# An ionic-conductivity test for vacancy binding

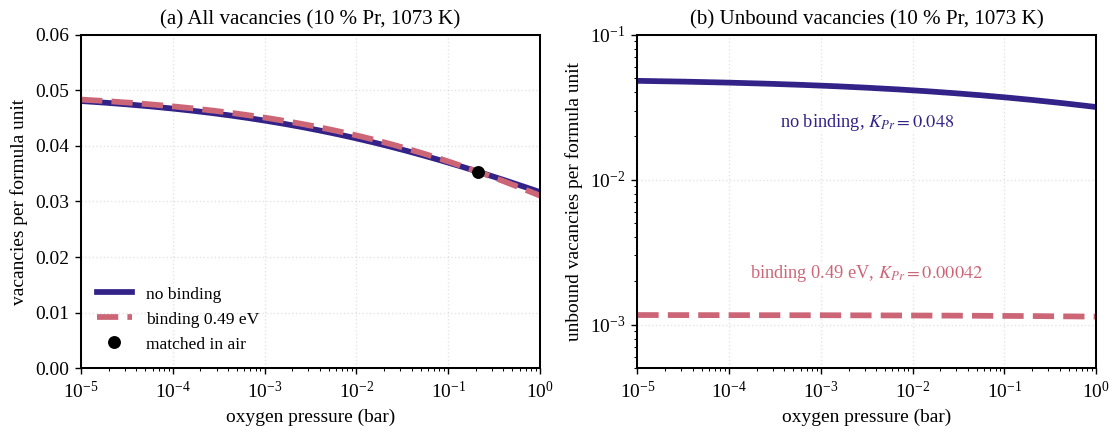

Both models describe ceria with 10 % praseodymium at 1073 K by mass-action equilibria. In one, vacancies are independent; in the other, each can bind one Pr³⁺. The reduction constant $K_{Pr}$ was adjusted so that the models agree in air, and panel (a) shows how little weighing the oxygen loss would then separate them.

A better observable is the ratio of oxide-ion conductivities at the two ends of the pressure axis,

$$R=\frac{\sigma_{\rm ion}(10^{-5}\ \text{bar})}{\sigma_{\rm ion}(1\ \text{bar})}.$$

If only unbound vacancies carry the ionic current, and their mobility does not change with pressure, the mobility cancels and $R$ is a ratio of concentrations.

**No binding.** Every vacancy is unbound, so the solid curve in (a) can be used, where the linear axis reads more finely. Its ends lie at $0.048\pm0.0005$ and $0.032\pm0.0005$:

$$R=\frac{0.048}{0.032}=1.50\pm0.04.$$

The error covers the extreme combinations of the two readings.

**Binding.** Follow the dashed curve in (b) from edge to edge. Any change is hidden within the line's thickness, about 7 % on this scale, so $R=1.0\pm0.1$. Pairs act as a buffer: as oxygen leaves, nearly all the added vacancies are bound by the Pr³⁺ formed with them.

**Plan.** Measure $\sigma_{\rm ion}$ with electron-blocking electrodes, since this oxide also conducts electrons. Equilibrate at both pressures, then return to the first to check for drift. An uncertainty of 10 % in $R$ is enough to separate the two cases drawn. The vertical gap in (b) is a much larger signal, but using it requires the absolute mobility.

**Reading the result.** With constant mobility, $R\approx1$ alongside the mass change expected from (a) favours strong binding. $R\approx1.5$ rules out 0.49 eV binding with immobile pairs, but not weak binding or pairs that migrate easily. The 0.49 eV is itself a rough contact-Coulomb estimate, so an intermediate $R$ could mean weaker binding or slowly moving pairs.